\section*{Problem}

A two-dimensional hole gas in a perpendicular magnetic field carries a direct current and is irradiated with microwaves. (a) Derive the kinetic equation for its energy distribution and the expression for the current. (b) Find the dissipative resistivity to second order in the amplitude of the Landau oscillation of the density of states. (c) Locate the minima of the resistivity and find when it is negative. (d) Show that a negative resistivity makes the uniform state unstable and admits domains of zero resistance. (e) Evaluate the results for a model of a strained Ge/SiGe quantum well.

\section*{Premises and conventions}

SI units are used, and $e>0$.

\begin{enumerate}
\item The holes have charge $+e$ and areal density $n$. They occupy an isotropic parabolic band of mass $m$, twofold degenerate, without Zeeman or spin-orbit splitting. Then $\nu_0=m/\pi\hbar^2$ is the zero-field density of states, $k_F=\sqrt{2\pi n}$, $v_F=\hbar k_F/m$ and $n=\nu_0mv_F^2/2$. The Fermi energy $\varepsilon_F$ is much larger than all other energies of the problem. Velocities and scattering rates are therefore taken at $\varepsilon_F$, and energy integrals run over the whole real line.

\item The magnetic field is $B\hat{\mathbf z}$ with $B>0$, and $\omega_c=eB/m$. The electric field acting on the holes is uniform and equals $(E+E_\omega\cos\omega t)\,\hat{\mathbf x}$.

\item At $B=0$, weak static disorder scatters a hole through the angle $\theta$ at the rate $w(\theta)\,d\theta$, with $w$ even. The quantum and transport times are defined by
\begin{equation}
\frac1{\tau_q}=\int d\theta\,w,\qquad \frac1{\tau_{tr}}=\int d\theta\,w\,(1-\cos\theta).
\label{times}
\end{equation}
We take $\omega_c\tau_{tr}\gg1$ and $|\omega-\omega_c|\tau_{tr}\gg1$, and describe the gas by a spatially uniform occupation $f(\varepsilon)$ that is independent of the direction of motion. The energy $\varepsilon$ is measured from the electrostatic energy at the guiding centre of the orbit.

\item The Landau levels overlap. The density of states is $\nu_0\tilde\nu(\varepsilon)$, with
\begin{equation}
\tilde\nu(\varepsilon)=1-2\delta\cos\frac{2\pi\varepsilon}{\hbar\omega_c},\qquad
\delta=\exp\Bigl(-\frac{\pi}{\omega_c\tau_q}\Bigr)\ll1,
\label{dos}
\end{equation}
and is unchanged by the electric fields. Transitions obey the golden rule: each zero-field rate is multiplied by $\tilde\nu$ at the final energy.

\item Inelastic collisions relax $f$, at the constant rate $1/\tau_{in}$, to the Fermi function $f_T$ at the bath temperature $T$. They carry no current, and $\tau_{in}\gg\tau_q$.

\item The temperature satisfies $\lambda/\sinh\lambda\ll\delta$, where $\lambda=2\pi^2k_BT/\hbar\omega_c$.
\end{enumerate}

\section*{(a) Kinetic equation and current}

\textbf{Step 1. A collision displaces the guiding centre.} Without electric fields $\dot{\mathbf v}=\omega_c\mathbf v\times\hat{\mathbf z}$, so the guiding centre $\mathbf R=\mathbf r+\mathbf v\times\hat{\mathbf z}/\omega_c$ is constant between collisions. A collision changes $\mathbf v$ by $\Delta\mathbf v$ at fixed $\mathbf r$, with $|\Delta\mathbf v|^2=2v_F^2(1-\cos\theta)$. It shifts the $x$ coordinate of $\mathbf R$ by $\Delta X=\Delta v_y/\omega_c$.

Let $\langle\dots\rangle$ denote the average over the incoming direction at fixed $\theta$. The direction of $\Delta\mathbf v$ is then uniformly distributed, so $\langle\Delta X\rangle=0$ and $\langle\Delta X^2\rangle=v_F^2(1-\cos\theta)/\omega_c^2$. By \eqref{times}, the diffusion coefficient of the guiding centres at $\tilde\nu=1$ is
\begin{equation}
D=\frac12\int d\theta\,w\,\langle\Delta X^2\rangle=\frac{v_F^2}{2\omega_c^2\tau_{tr}}.
\label{D}
\end{equation}
In the dc field the hop lowers the electrostatic energy by $u=eE\,\Delta X$. The disorder is static, so $\varepsilon$ rises by the same amount.

\textbf{Step 2. A collision can exchange microwave quanta.} The forced motion $\boldsymbol\zeta(t)$ of a free hole obeys $m\ddot{\boldsymbol\zeta}=eE_\omega\cos\omega t\,\hat{\mathbf x}+eB\,\dot{\boldsymbol\zeta}\times\hat{\mathbf z}$. The $y$ component gives $\dot\zeta_y=-\omega_c\zeta_x$, and the $x$ component becomes $\ddot\zeta_x+\omega_c^2\zeta_x=(eE_\omega/m)\cos\omega t$. Hence
\begin{equation}
\zeta_x=\frac{eE_\omega}{m}\,\frac{\cos\omega t}{\omega_c^2-\omega^2},\qquad
\zeta_y=-\frac{eE_\omega}{m}\,\frac{\omega_c}{\omega}\,\frac{\sin\omega t}{\omega_c^2-\omega^2},
\end{equation}
and the time average of the squared displacement is
\begin{equation}
\overline{\zeta^2}=\Bigl(\frac{eE_\omega}{m\omega}\Bigr)^2\frac{\omega^2+\omega_c^2}{2(\omega^2-\omega_c^2)^2}.
\end{equation}

For a parabolic band, passing to the frame that moves with $\boldsymbol\zeta(t)$ removes the microwave force from the Hamiltonian. In that frame the disorder potential is $U(\mathbf r+\boldsymbol\zeta(t))$. Its Fourier component with $\hbar\mathbf q=m\Delta\mathbf v$ acquires the factor $\exp(i\mathbf q\cdot\boldsymbol\zeta)$. Write $\mathbf q\cdot\boldsymbol\zeta=A\cos(\omega t-\chi)$ with $A\ge0$. The Jacobi--Anger expansion,
\begin{equation}
e^{iA\cos(\omega t-\chi)}=\sum_{\ell=-\infty}^{\infty}i^\ell J_\ell(A)\,e^{i\ell(\omega t-\chi)},
\end{equation}
shows that a collision changes the energy by $\ell\hbar\omega$ with the weight $J_\ell^2(A)$, where $J_\ell$ is a Bessel function. To order $A^2$ the nonzero weights are $J_0^2=1-A^2/2$ and $J_{\pm1}^2=A^2/4$.

Since $A^2$ is twice the time average of $(\mathbf q\cdot\boldsymbol\zeta)^2$, averaging over the direction of $\mathbf q$ gives $\langle A^2\rangle=q^2\,\overline{\zeta^2}$, with $q^2=2k_F^2(1-\cos\theta)$. At $\tilde\nu=1$ the rate of absorbing one quantum, and likewise of emitting one, is therefore
\begin{equation}
W=\frac14\int d\theta\,w\,\langle A^2\rangle
=\frac1{4\tau_{tr}}\Bigl(\frac{eE_\omega v_F}{\hbar\omega}\Bigr)^2\frac{\omega^2+\omega_c^2}{(\omega^2-\omega_c^2)^2}.
\label{W}
\end{equation}

\textbf{Step 3. Stationary balance.} A collision connects $\varepsilon$ with $\varepsilon_\ell=\varepsilon+u+\ell\hbar\omega$. A transition and its reverse have equal squared matrix elements. The Pauli factors in gain minus loss then combine to
\begin{equation}
f(\varepsilon_\ell)[1-f(\varepsilon)]-f(\varepsilon)[1-f(\varepsilon_\ell)]=f(\varepsilon_\ell)-f(\varepsilon).
\end{equation}
With premises 4 and 5, the stationary distribution satisfies
\begin{equation}
\int d\theta\,w\sum_\ell\Bigl\langle J_\ell^2(A)\,\tilde\nu(\varepsilon_\ell)\,[f(\varepsilon_\ell)-f(\varepsilon)]\Bigr\rangle=\frac{f-f_T}{\tau_{in}}.
\label{master}
\end{equation}
Define the dimensionless ac and dc powers
\begin{equation}
P=4W\tau_{in}=\frac{\tau_{in}}{\tau_{tr}}\Bigl(\frac{eE_\omega v_F}{\hbar\omega}\Bigr)^2\frac{\omega^2+\omega_c^2}{(\omega^2-\omega_c^2)^2},
\label{P}
\end{equation}
\begin{equation}
Q=D\tau_{in}\Bigl(\frac{2\pi eE}{\hbar\omega_c}\Bigr)^2=\frac{2\tau_{in}}{\tau_{tr}}\Bigl(\frac{\pi eEv_F}{\hbar\omega_c^2}\Bigr)^2.
\label{Q}
\end{equation}
The normalised distribution of scattering angles is $\tau_qw(\theta)$. By \eqref{D} and \eqref{W}, the mean of $A^2$ per collision is $P\tau_q/\tau_{in}$, and the mean of $(2\pi u/\hbar\omega_c)^2$ is $2Q\tau_q/\tau_{in}$. We work to leading order in $\tau_q/\tau_{in}$ at fixed $P$, $Q$, $\omega/\omega_c$ and angular shape of $w$. Both $A$ and $u$ are then small, while $P$ and $Q$ need not be.

Terms odd in $u$ vanish on averaging, because reversing the incoming direction reverses $u$ and leaves $A$ unchanged. Terms in $A^4$, $A^2u^2$ and $u^4$ carry an extra factor $\tau_q/\tau_{in}$ and are dropped. We may thus put $u=0$ in the terms $\ell=\pm1$, and $J_0^2=1$ in the term $\ell=0$. The latter has the Taylor expansion
\begin{equation}
\tilde\nu(\varepsilon+u)[f(\varepsilon+u)-f(\varepsilon)]
=u\,\tilde\nu\,\partial_\varepsilon f+\frac{u^2}{2\tilde\nu}\,\partial_\varepsilon\bigl(\tilde\nu^2\partial_\varepsilon f\bigr)+\dots,
\end{equation}
and $\int d\theta\,w\,\langle u^2\rangle/2=e^2E^2D$.

Introduce the variables
\begin{equation}
\xi=\frac{2\pi\varepsilon}{\hbar\omega_c},\qquad \varphi=\frac{2\pi\omega}{\omega_c},
\end{equation}
and let a prime denote $d/d\xi$. Multiplying \eqref{master} by $\tau_{in}$ gives the kinetic equation
\begin{equation}
\frac P4\sum_\pm\tilde\nu(\xi\pm\varphi)\,[f(\xi\pm\varphi)-f(\xi)]+\frac Q{\tilde\nu}\bigl(\tilde\nu^2f'\bigr)'=f-f_T .
\label{kinetic}
\end{equation}
The microwaves produce jumps in energy by $\pm\hbar\omega$, and the dc field produces diffusion in energy. The two directional averages were taken separately, so \eqref{kinetic} holds for any angle between the dc field and the microwave polarisation.

\textbf{Step 4. The current.} Each hop carries the charge $e$ through $\Delta X$. Summing the net flow over all pairs of states, with a factor $1/2$ because each pair occurs twice, gives
\begin{equation}
j_x=\frac{e\nu_0}{2}\int d\varepsilon\int d\theta\,w\sum_\ell\Bigl\langle\Delta X\,J_\ell^2(A)\,\tilde\nu(\varepsilon)\tilde\nu(\varepsilon_\ell)\,[f(\varepsilon)-f(\varepsilon_\ell)]\Bigr\rangle .
\end{equation}
The leading term has $\ell=0$ and $f(\varepsilon)-f(\varepsilon+u)=-u\,\partial_\varepsilon f$. The next terms, which include the current carried by photon-assisted hops, are proportional to $\Delta X\,uA^2$ and $\Delta X\,u^3$. They carry an extra factor $\tau_q/\tau_{in}$ and are dropped as in Step 3. Thus $j_x=\sigma E$, with
\begin{equation}
\frac{\sigma}{\sigma_D}=\int d\xi\,\tilde\nu^2\,(-f'),\qquad
\sigma_D=e^2\nu_0D=\frac{ne^2}{m\omega_c^2\tau_{tr}}.
\label{sigma}
\end{equation}
At this order the microwaves act on $\sigma$ through $f$.

Between collisions the guiding centres drift with the velocity $\mathbf E\times\hat{\mathbf z}/B$. The total dc current density is therefore
\begin{equation}
\mathbf j=\sigma\mathbf E+\sigma_H\,\mathbf E\times\hat{\mathbf z},\qquad \sigma_H=\frac{ne}{B}.
\label{law}
\end{equation}
The dissipative resistivity, defined by $\mathbf E\cdot\mathbf j=\rho j^2$, is $\rho=\sigma/(\sigma^2+\sigma_H^2)$. Since $\sigma_D/\sigma_H=1/\omega_c\tau_{tr}\ll1$, to leading order $\rho=\sigma/\sigma_H^2$ and $j=\sigma_H|E|$. It follows that
\begin{equation}
\frac{\rho}{\rho_0}=\frac{\sigma}{\sigma_D},\qquad \rho_0=\frac{m}{ne^2\tau_{tr}},
\label{rho}
\end{equation}
and that \eqref{Q} can be written as
\begin{equation}
Q=\Bigl(\frac j{j_0}\Bigr)^2,\qquad j_0=\frac{ek_F\omega_c}{4\pi^2}\sqrt{\frac{2\tau_{tr}}{\tau_{in}}}.
\label{j0}
\end{equation}

\section*{(b) The resistivity to order $\delta^2$}

\textbf{Step 5. Expansion of the distribution.} Put $f=f_0+\delta f_1+\dots$, where $f_0$ falls from 1 to 0 and the corrections vanish at $\xi\to\pm\infty$. Define the linear operator
\begin{equation}
Lg=g-\frac P4\bigl[g(\xi+\varphi)+g(\xi-\varphi)-2g(\xi)\bigr]-Qg''.
\end{equation}
It is symmetric under integration over $\xi$, and it acts on harmonics as
\begin{equation}
Le^{ik\xi}=\Lambda(k)\,e^{ik\xi},\qquad \Lambda(k)=1+P\sin^2\frac{k\varphi}2+Qk^2\ge1 .
\label{Lambda}
\end{equation}
Insert $\tilde\nu=1-2\delta\cos\xi$ into \eqref{kinetic}, and use $(\tilde\nu^2f')'/\tilde\nu=\tilde\nu f''+2\tilde\nu'f'$. The order $\delta^0$ gives $Lf_0=f_T$. The order $\delta$ gives $Lf_1=S$, with the source
\begin{equation}
S=-\frac P2\sum_\pm\cos(\xi\pm\varphi)\,[f_0(\xi\pm\varphi)-f_0(\xi)]+Q\,(4f_0'\sin\xi-2f_0''\cos\xi).
\label{source}
\end{equation}

\textbf{Step 6. Smoothness of $f_0$.} The Fourier transform of $-f_T'$ has the modulus $k\lambda/\sinh k\lambda$. Transforming the derivative of $Lf_0=f_T$ and using \eqref{Lambda} yields
\begin{equation}
\Bigl|\int d\xi\,(-f_0')\,e^{-ik\xi}\Bigr|=\frac1{\Lambda(k)}\,\frac{k\lambda}{\sinh k\lambda}\le\frac{k\lambda}{\sinh k\lambda}.
\label{smooth}
\end{equation}
The transforms of $f_0''$ and of $f_0(\xi\pm\varphi)-f_0(\xi)$ are proportional to this one. By premise 6 we therefore drop integrals of these functions against harmonics with $k=1$ or $k=2$. The integrals without an oscillating factor are
\begin{equation}
\int d\xi\,f_0'=-1,\qquad \int d\xi\,[f_0(\xi\pm\varphi)-f_0(\xi)]=\mp\varphi .
\label{areas}
\end{equation}
The second follows from the first by differentiating with respect to $\varphi$ and noting that it vanishes at $\varphi=0$.

\textbf{Step 7. Reduction to one moment.} The weight in \eqref{sigma} is
\begin{equation}
\tilde\nu^2=1+2\delta^2-4\delta\cos\xi+2\delta^2\cos2\xi .
\end{equation}
Its constant part contributes $1+2\delta^2$, because $\int d\xi\,(-f')=1$ at every order. The product of $-4\delta\cos\xi$ with $-f_0'$ is the Shubnikov--de Haas term. By \eqref{smooth} its integral is at most $4\delta\lambda/\sinh\lambda$ in modulus, which premise 6 makes small compared with $\delta^2$. The term in $\cos2\xi$ drops out against $f_0'$ and is of order $\delta^3$ against $\delta f_1'$. There remains the product of $-4\delta\cos\xi$ with $-\delta f_1'$. Integrating it by parts gives
\begin{equation}
\frac\sigma{\sigma_D}=1+2\delta^2+4\delta^2M,\qquad M=\int d\xi\,f_1\sin\xi .
\label{moment}
\end{equation}

\textbf{Step 8. Evaluation of the moment.} Multiply $Lf_1=S$ by $\sin\xi$ and integrate. Since $L$ is symmetric and $L\sin\xi=\Lambda(1)\sin\xi$, the left side is $\Lambda(1)M$. On the right side use
\begin{equation}
\sin\xi\cos(\xi\pm\varphi)=\tfrac12\sin(2\xi\pm\varphi)\mp\tfrac12\sin\varphi,
\end{equation}
together with $\sin^2\xi=(1-\cos2\xi)/2$ and $\sin\xi\cos\xi=(\sin2\xi)/2$. The second harmonics drop out by Step 6, and \eqref{areas} gives
\begin{equation}
\Lambda(1)M=-\frac P2\sum_\pm\Bigl(\mp\frac{\sin\varphi}2\Bigr)(\mp\varphi)-2Q=-\frac12\,(P\varphi\sin\varphi+4Q).
\end{equation}
Thus $M=-\mathcal F/2$, where
\begin{equation}
\mathcal F=\frac{P\varphi\sin\varphi+4Q}{1+P\sin^2(\varphi/2)+Q}.
\label{F}
\end{equation}
Inserting this in \eqref{moment} and \eqref{rho} gives the result, valid under premises 1 to 6, to order $\delta^2$ and to leading order in $\tau_q/\tau_{in}$:
\begin{equation}
\boxed{\;\frac\rho{\rho_0}=1+2\delta^2\left[1-\frac{P\,\dfrac{2\pi\omega}{\omega_c}\sin\dfrac{2\pi\omega}{\omega_c}+4Q}{1+P\sin^2\dfrac{\pi\omega}{\omega_c}+Q}\right]\;}
\label{result}
\end{equation}
No condition on the ratio $\hbar\omega/k_BT$ has been used.

\textbf{Step 9. Shape of the distribution.} If in addition $k_BT\gg\hbar\omega$ and $k_BT\gg\hbar\omega_c$, the slope $f_0'$ can be treated as constant in \eqref{source}. Then $S=(P\varphi\sin\varphi+4Q)f_0'\sin\xi$, and \eqref{Lambda} gives $f_1=\mathcal Ff_0'\sin\xi$, that is,
\begin{equation}
f=f_0+\delta\,\mathcal F\,\frac{\hbar\omega_c}{2\pi}\,\frac{\partial f_0}{\partial\varepsilon}\,\sin\frac{2\pi\varepsilon}{\hbar\omega_c}.
\end{equation}
The slope is $-f'=-f_0'\,(1+\delta\mathcal F\cos\xi)$. For $\mathcal F>0$ it is reduced at the maxima of the density of states, $\cos\xi=-1$, where the weight in \eqref{sigma} is largest. For $\delta\mathcal F>1$ the population there is inverted. The oscillation of the slope is locked in phase to that of the weight $\tilde\nu^2$. The product of the two oscillating terms, $\delta\mathcal F\cos\xi$ and $-4\delta\cos\xi$, has the mean $-2\delta^2\mathcal F$, which is the field-dependent term of \eqref{result}.

\section*{(c) Minima and negative resistivity}

From here on \eqref{result} is taken as the resistivity of the gas. The linear resistivity is its value at $Q=0$, and its dark value is $\rho_0(1+2\delta^2)$. The microwaves change it by
\begin{equation}
\frac{\Delta\rho}{\rho_0}=-2\delta^2P\varphi\,G(\varphi),\qquad G(\varphi)=\frac{\sin\varphi}{1+P/2-(P/2)\cos\varphi}.
\end{equation}
This change vanishes at integer and half-integer $\omega/\omega_c$, the cyclotron resonance being excluded by premise 3. For $P\ll1$ it equals $-2\delta^2P\varphi\sin\varphi$, which is proportional to $E_\omega^2$ and to $\tau_{in}$.

To locate the extrema, vary $B$ at fixed $\omega$ and $E_\omega$, with $\omega/\omega_c$ near an integer $N$, and take $N\gg1$ and $\omega\tau_q\gg2\pi$. Over one period $\delta^2$ changes by the factor $\exp(-2\pi/\omega\tau_q)$, while the relative changes of $\varphi$ and $P$ are at most of order $1/N$. To leading order, the envelope $\delta^2P\varphi$ and the parameter $P$ in $G$ are then constant over the period. The numerator of $dG/d\varphi$ is $(1+P/2)\cos\varphi-P/2$. It vanishes at $\cos\varphi=P/(2+P)$, where $G=\pm1/\sqrt{1+P}$. In this limit the extrema next to $N$ lie at
\begin{equation}
\frac\omega{\omega_c}=N\pm\frac1{2\pi}\arccos\frac P{2+P},
\end{equation}
with the upper sign for the minima of $\rho$. For $P\ll1$ these positions reduce to $N+1/4$ for the minima and $N-1/4$ for the maxima. Both move towards $N$ as $P$ grows.

Write \eqref{result} as
\begin{equation}
\frac\rho{\rho_0}=2\delta^2(\mathcal F_*-\mathcal F),\qquad \mathcal F_*=1+\frac1{2\delta^2}.
\label{Fstar}
\end{equation}
At $Q=0$ and $\sin\varphi>0$, the function $\mathcal F$ rises monotonically with $P$ and saturates at $2\varphi\cot(\varphi/2)$. The linear resistivity can therefore become negative if and only if $2\varphi\cot(\varphi/2)>\mathcal F_*$. Solving $\mathcal F=\mathcal F_*$ for $P$ shows that it is then negative for
\begin{equation}
P>P_*=\frac{\mathcal F_*}{\varphi\sin\varphi-\mathcal F_*\sin^2(\varphi/2)}.
\label{Pstar}
\end{equation}

\section*{(d) Instability and domains}

Let $P>P_*$ and $\delta^2<1/6$, so that $\mathcal F_*>4$. Putting \eqref{Fstar} over a common denominator and using $2\delta^2(\mathcal F_*-4)=1-6\delta^2$ gives
\begin{equation}
\frac\rho{\rho_0}=\frac{(1-6\delta^2)(Q-Q_*)}{1+P\sin^2(\varphi/2)+Q},\qquad
Q_*=\frac{\mathcal F_*}{\mathcal F_*-4}\Bigl(\frac P{P_*}-1\Bigr).
\label{Qstar}
\end{equation}
Hence $\rho$ and $\sigma$ are negative below, and positive above, the current density and field
\begin{equation}
j_*=j_0\sqrt{Q_*},\qquad E_*=\frac{j_*}{\sigma_H}.
\label{jstar}
\end{equation}

For slow variations of long wavelength we adopt three further premises. The law \eqref{law} holds locally, with $\sigma(E)$ and $\sigma_H$ evaluated at the mean density and without a diffusion current. The field is electrostatic. The gas lies in a uniform medium of permittivity $\kappa\varepsilon_0$, where $\varepsilon_0$ is the vacuum permittivity.

Perturb a uniform state of field $\mathbf E$ by an areal charge density $\eta\propto\exp(i\mathbf K\cdot\mathbf r+\Gamma t)$. Its potential in the plane is $\eta/(2\kappa\varepsilon_0K)$, so its field is $-i\mathbf K\eta/(2\kappa\varepsilon_0K)$. The Hall current has no divergence because the field has no curl. Linearising the dissipative current in the continuity equation $\partial_t\eta+\nabla\cdot\mathbf j=0$ gives
\begin{equation}
\Gamma=-\frac{K}{2\kappa\varepsilon_0}\Bigl(\sigma+E\,\frac{d\sigma}{dE}\cos^2\alpha\Bigr),
\end{equation}
where $E=|\mathbf E|$ and $\alpha$ is the angle between $\mathbf K$ and $\mathbf E$. For $E<E_*$, a perturbation with $\mathbf K\perp\mathbf E$ has $\Gamma>0$, so every uniform state with $j<j_*$ is unstable. At $E=E_*$ we have $\sigma=0$ and $d\sigma/dE>0$, so no perturbation grows.

Now take a strip along $y$, divided lengthwise by a wall of zero width into domains of widths $b_1$ and $b_2$. Give them the fields $+E_*\hat{\mathbf x}$ and $-E_*\hat{\mathbf x}$. This field has no curl. Since $\sigma(E_*)=0$, the current densities are $-j_*\hat{\mathbf y}$ and $+j_*\hat{\mathbf y}$, parallel to the wall and to the edges, so the continuity equation is satisfied. The total current and the longitudinal field are
\begin{equation}
I=j_*(b_2-b_1),\qquad E_y=0 .
\end{equation}
Any current with $|I|<j_*(b_1+b_2)$ is carried by a suitable position of the wall, without a longitudinal voltage. This is a state of zero resistance.

\section*{(e) Numerical illustration}

Model the hole gas of a strained Ge/SiGe well by the assumed parameters $m=0.1\,m_e$, with $m_e$ the free-electron mass, $n=3 \times 10^{11}\ \mathrm{cm^{-2}}$, $\tau_{tr}=100$ ps, $\tau_q=10$ ps and $\tau_{in}=1$ ns. The results below are those of this model. The conditions are $T=1$ K, $\omega/2\pi=100$ GHz, $E_\omega=6$ V/cm and $\omega/\omega_c=3.25$.

These values give $B=0.110$ T, $\hbar\omega_c=0.127$ meV, $\hbar\omega=0.414$ meV, $\varepsilon_F=7.18$ meV and $v_F=159$ km/s. The quantities that enter the premises are
\begin{equation}
\omega_c\tau_{tr}=19.3,\qquad (\omega-\omega_c)\tau_{tr}=43.5,\qquad \frac{\tau_q}{\tau_{in}}=0.010,
\end{equation}
\begin{equation}
\delta=0.197,\qquad \frac{\lambda}{\sinh\lambda}=4.2 \times 10^{-5}.
\end{equation}
The Drude resistivity is $\rho_0=11.8\ \Omega$, and the dark linear resistivity is $1.08\,\rho_0$.

With $\varphi=20.4$, the saturation value $2\varphi\cot(\varphi/2)=40.8$ exceeds $\mathcal F_*=13.9$, so a threshold exists. Equation \eqref{Pstar} places it at $P_*=1.03$, which by \eqref{P} corresponds to a microwave amplitude of $4.54$ V/cm. The applied amplitude gives $P=1.80$, above the threshold. At $Q=0$, equations \eqref{F} and \eqref{result} yield
\begin{equation}
\mathcal F=19.3,\qquad \frac{\rho}{\rho_0}=-0.422,\qquad \rho=-4.99\ \Omega .
\end{equation}
The linear resistivity is negative, and the uniform state at small current is unstable.

The ratio $\omega/\omega_c$ is varied in the figure through $B$, at fixed $\omega/2\pi=100$ GHz and fixed model parameters, and the linear resistivity from \eqref{result} is shown in the dark and for two microwave amplitudes. The irradiated curves cross the dark one at integer and half-integer $\omega/\omega_c$, with minima just above the integers, and their oscillations fade towards low field as $\delta^2$ decreases. At $E_\omega=2$ V/cm the resistivity stays positive over the range shown, whereas at $6$ V/cm the minima next to $N=2$ and $N=3$ fall below zero.

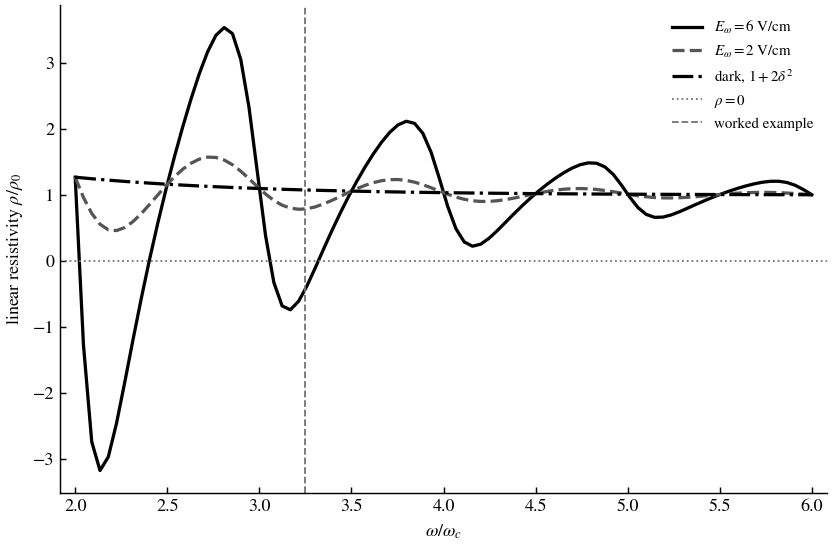

Since $\delta^2<1/6$, equation \eqref{Qstar} applies and gives $Q_*=1.05$. With $j_0=0.0482$ A/m from \eqref{j0}, equation \eqref{jstar} shows that the zero-resistance domains of the model carry the current density $j_*=0.0492$ A/m in a transverse field of magnitude $E_*=11.3$ V/m.